# Cross-section of a laser-written line

A laser spot scans across a photomask in chromium hexacarbonyl vapour, $\mathrm{Cr(CO)_6}$, and deposits a chromium line that closes a clear gap in the absorber. In the model used here, the deposit grows at the local rate

$$G(r)=G_0\,e^{-r^2/b^2},$$

where $r$ is the distance from the beam axis, measured in the plane of the mask. The rate $G$ is the vertical growth speed of the surface, $G_0$ is its value on the axis, and $b$ is the radius at which the growth rate has fallen to $1/e$ of $G_0$.

The beam moves along $x$ at constant speed $v$, and $y$ is the distance from the centre of the line. The mask starts flat and bare in the gap, the deposit leaves $G(r)$ unchanged, and the scan runs from $x=-\infty$ to $x=+\infty$. One scan then leaves the height profile and cross-sectional area

$$h(y)=\frac{\sqrt{\pi}\,G_0\,b}{v}\,e^{-y^2/b^2},\qquad A=\frac{\pi b^2G_0}{v}.$$

Two routes lead to this result. Cover the text below each question until you have an answer.

## Route 1: follow one point through time

Place the beam axis at $(vt,0)$ at time $t$. A fixed point $(x,y)$ on the mask then has

$$r^2=(x-vt)^2+y^2 .$$

**Predict:** what must be integrated to obtain the final height at this point?

The height grows at the rate $G$, and $G$ does not depend on the height already present. The final height is therefore the time integral of the local rate:

$$h=\int_{-\infty}^{\infty}G_0\exp\!\left[-\frac{(x-vt)^2+y^2}{b^2}\right]dt .$$

**Predict:** which part of the exponential can leave the integral?

The factor $e^{-y^2/b^2}$ does not depend on time. For the rest, substitute $s=(vt-x)/b$, so that $dt=(b/v)\,ds$:

$$h(y)=\frac{G_0b}{v}\,e^{-y^2/b^2}\int_{-\infty}^{\infty}e^{-s^2}\,ds .$$

The position $x$ has dropped out, so the line has the same cross-section all along its length. The Gaussian integral equals $\sqrt{\pi}$, which gives

$$h(y)=\frac{\sqrt{\pi}\,G_0b}{v}\,e^{-y^2/b^2}.$$

**Predict:** the area needs one more integral. What power of $b$ will it contain?

Integrating across the line brings in a second factor $\sqrt{\pi}\,b$:

$$A=\int_{-\infty}^{\infty}h(y)\,dy=\frac{\sqrt{\pi}\,G_0b}{v}\,\sqrt{\pi}\,b=\frac{\pi b^2G_0}{v}.$$

The area contains $b^2$. One factor $b$ comes from the time the spot takes to pass, the other from the width of the line.

## Route 2: build the spot from uniform discs

This route replaces the Gaussian spot by a stack of concentric discs, each with a uniform growth rate inside its edge and none outside. Give the discs with radii between $R$ and $R+dR$ the growth rate

$$dG=G_0\,\frac{2R}{b^2}\,e^{-R^2/b^2}\,dR .$$

**Predict:** which discs cover a point at distance $r$ from the axis?

Those with $R>r$ cover it. Their rates add up to

$$\int_r^\infty G_0\,\frac{2R}{b^2}\,e^{-R^2/b^2}\,dR=G_0\,e^{-r^2/b^2},$$

so the stack reproduces the required spot.

### The trace of one disc

**Predict:** for how long does a disc of radius $R$ cover a point at offset $y$?

The point crosses the disc along a chord. For $|y|<R$ the chord has length $2\sqrt{R^2-y^2}$ and takes the time $2\sqrt{R^2-y^2}/v$. For $|y|>R$ the disc misses the point. The height left by the disc is its rate times this time.

Summing the chord lengths over all offsets gives the area of the disc:

$$\int_{-R}^{R}2\sqrt{R^2-y^2}\,dy=\pi R^2 .$$

A disc with rate $dG$ therefore leaves a trace of cross-sectional area $\pi R^2\,dG/v$.

### The area comes first

Add the areas of all the traces and substitute $u=R^2/b^2$:

$$A=\frac{G_0}{v}\int_0^\infty \pi R^2\,\frac{2R}{b^2}\,e^{-R^2/b^2}\,dR
=\frac{\pi b^2G_0}{v}\int_0^\infty u\,e^{-u}\,du=\frac{\pi b^2G_0}{v}.$$

The last integral equals 1 by one integration by parts.

### Then the profile

At offset $y$, the discs with $R>|y|$ contribute:

$$h(y)=\frac{G_0}{v}\int_{|y|}^{\infty}2\sqrt{R^2-y^2}\;\frac{2R}{b^2}\,e^{-R^2/b^2}\,dR .$$

**Predict:** which substitution removes $y$ from the square root and from the lower limit?

Set $u=(R^2-y^2)/b^2$. Then $du=2R\,dR/b^2$, the square root becomes $b\sqrt{u}$, and the exponential splits into $e^{-y^2/b^2}e^{-u}$:

$$h(y)=\frac{C\,G_0b}{v}\,e^{-y^2/b^2},\qquad C=2\int_0^\infty\sqrt{u}\,e^{-u}\,du .$$

The shape is settled, and the known area fixes the constant $C$. Integrating this profile over $y$, with $z=y/b$, gives

$$A=\frac{C\,G_0b^2}{v}\int_{-\infty}^{\infty}e^{-z^2}\,dz .$$

With $u=z^2$ and then an integration by parts, the remaining integral becomes

$$\int_{-\infty}^{\infty}e^{-z^2}\,dz=\int_0^\infty u^{-1/2}e^{-u}\,du
=\Big[2\sqrt{u}\,e^{-u}\Big]_0^\infty+2\int_0^\infty\sqrt{u}\,e^{-u}\,du=C .$$

Hence $A=C^2G_0b^2/v$. Comparison with $A=\pi b^2G_0/v$ gives $C^2=\pi$, and $C$ is positive, so $C=\sqrt{\pi}$. The profile is again

$$h(y)=\frac{\sqrt{\pi}\,G_0b}{v}\,e^{-y^2/b^2}.$$

## Put numbers in

Take an assumed axial growth rate of 50 nm/s and an assumed radius $b$ of 500 nm. The scan speed is set to 400 nm/s. These parameters define a model repair line.

| Quantity | Formula | Value |
|---|---|---|
| Peak height | $\sqrt{\pi}\,G_0b/v$ | 111 nm |
| Cross-sectional area | $\pi b^2G_0/v$ | 9.82 × 10⁴ nm² |
| Full width at half height | $2b\sqrt{\ln 2}$ | 833 nm |
| Equivalent time at the peak rate | $\sqrt{\pi}\,b/v$ | 2.22 s |

The width follows from $e^{-y^2/b^2}=1/2$. The equivalent time is the peak height divided by $G_0$.

**Predict:** what happens to the height, area and width if $v$ is halved, and what happens if $b$ is doubled instead?

Halving $v$ doubles the height and the area and leaves the width unchanged. Doubling $b$ at fixed $G_0$ and $v$ doubles the height and the width, and multiplies the area by four.

Both changes raise the peak to the same height, 222 nm, but only doubling $b$ makes the line wider. The curves show the profile $h(y)$ of the model line, with $b$ = 500 nm and $v$ = 400 nm/s, and of the two lines in which one of these values is changed. The axial growth rate $G_0$ is held at 50 nm/s throughout.

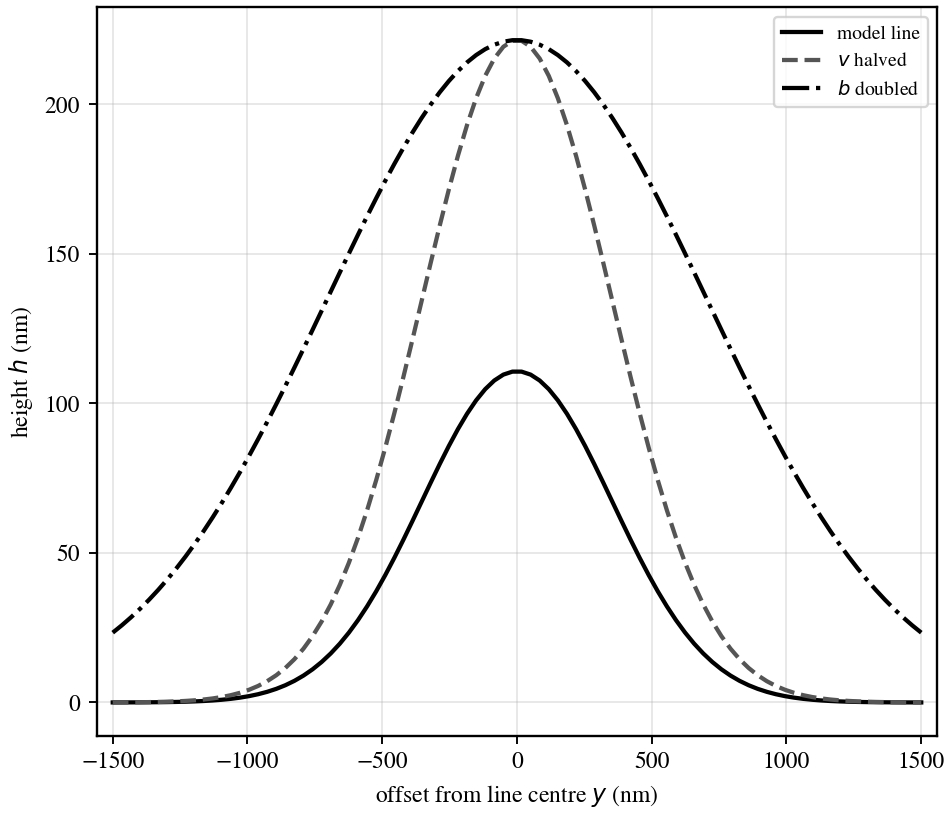

## What each route assumes

Both routes share these premises:

- The growth rate at a point depends on its position relative to the beam axis, and not on time, deposit height or surface slope.
- The path is straight, the speed is constant, and the scan extends to infinity in both directions.
- The surface is flat and bare before the scan, and height is measured vertically.

**Route 1** also uses the factorisation of the Gaussian into a function of $x-vt$ and a function of $y$, and it takes the Gaussian integral as known. It does not need a circular spot. With radius $b_x$ along the scan and $b_y$ across it, the same steps give

$$h(y)=\frac{\sqrt{\pi}\,G_0b_x}{v}\,e^{-y^2/b_y^2},\qquad A=\frac{\pi b_xb_yG_0}{v}.$$

**Route 2** also uses circular symmetry and a rate that falls smoothly to zero with increasing $r$. All disc rates are then non-negative, so by Tonelli's theorem the sums over discs and offsets may be taken in either order. Its area calculation does not need the factorisation. For another such rate $G(r)$, the disc rate is $-G'(R)\,dR$, and

$$A=\frac{\pi}{v}\int_0^\infty R^2\,[-G'(R)]\,dR$$

whenever this integral converges. For $G=G_0e^{-r/b}$ it gives $A=2\pi b^2G_0/v$, twice the Gaussian area at equal $G_0$, $b$ and $v$.

## Problems with solutions

**1. Cover a strip.** The model line must be at least 80 nm high everywhere within 250 nm of its centre. Find the highest permitted scan speed and the fraction of the cross-section that lies outside the strip.

*Solution.* The profile falls with $|y|$, so the edge of the strip, $|y|=w$, sets the condition $h(w)\ge h_{\min}$. This gives

$$v_{\max}=\frac{\sqrt{\pi}\,G_0b}{h_{\min}}\,e^{-w^2/b^2},$$

or 431 nm/s. The area inside the strip is $A\,\mathrm{erf}(w/b)$, so the fraction outside is $1-\mathrm{erf}(w/b)$, which is 0.480. This fraction does not depend on the speed.

**2. Shorten the scan.** The scan now has finite length $\ell$. How long must it be for the height at its midpoint to reach 0.99 of the infinite-scan value?

*Solution.* Put the midpoint at $x=0$. The beam position $vt$ runs from $-\ell/2$ to $\ell/2$, and the time integral of Route 1 becomes

$$h(y)=\frac{\sqrt{\pi}\,G_0b}{v}\,e^{-y^2/b^2}\,\mathrm{erf}\!\left(\frac{\ell}{2b}\right).$$

Setting the error function equal to 0.99 gives $\ell/b=$ 3.64, or a length of 1820 nm for the model spot.

**3. Let the deposit act back.** Suppose the local rate becomes $G(r)(1+\kappa h)$, with an assumed constant $\kappa$ of 0.002 nm⁻¹. Find the new peak height at the scan speed used in the table.

*Solution.* At a fixed point, $dh/dt=G\,(1+\kappa h)$. Divide by $1+\kappa h$ and integrate over the whole scan from $h=0$. With $h_0(y)$ denoting the profile without feedback,

$$\frac{\ln(1+\kappa h)}{\kappa}=h_0(y),\qquad h(y)=\frac{e^{\kappa h_0(y)}-1}{\kappa}.$$

The peak rises from 111 nm to 124 nm.  As $\kappa\to0$ the solution returns to $h=h_0$.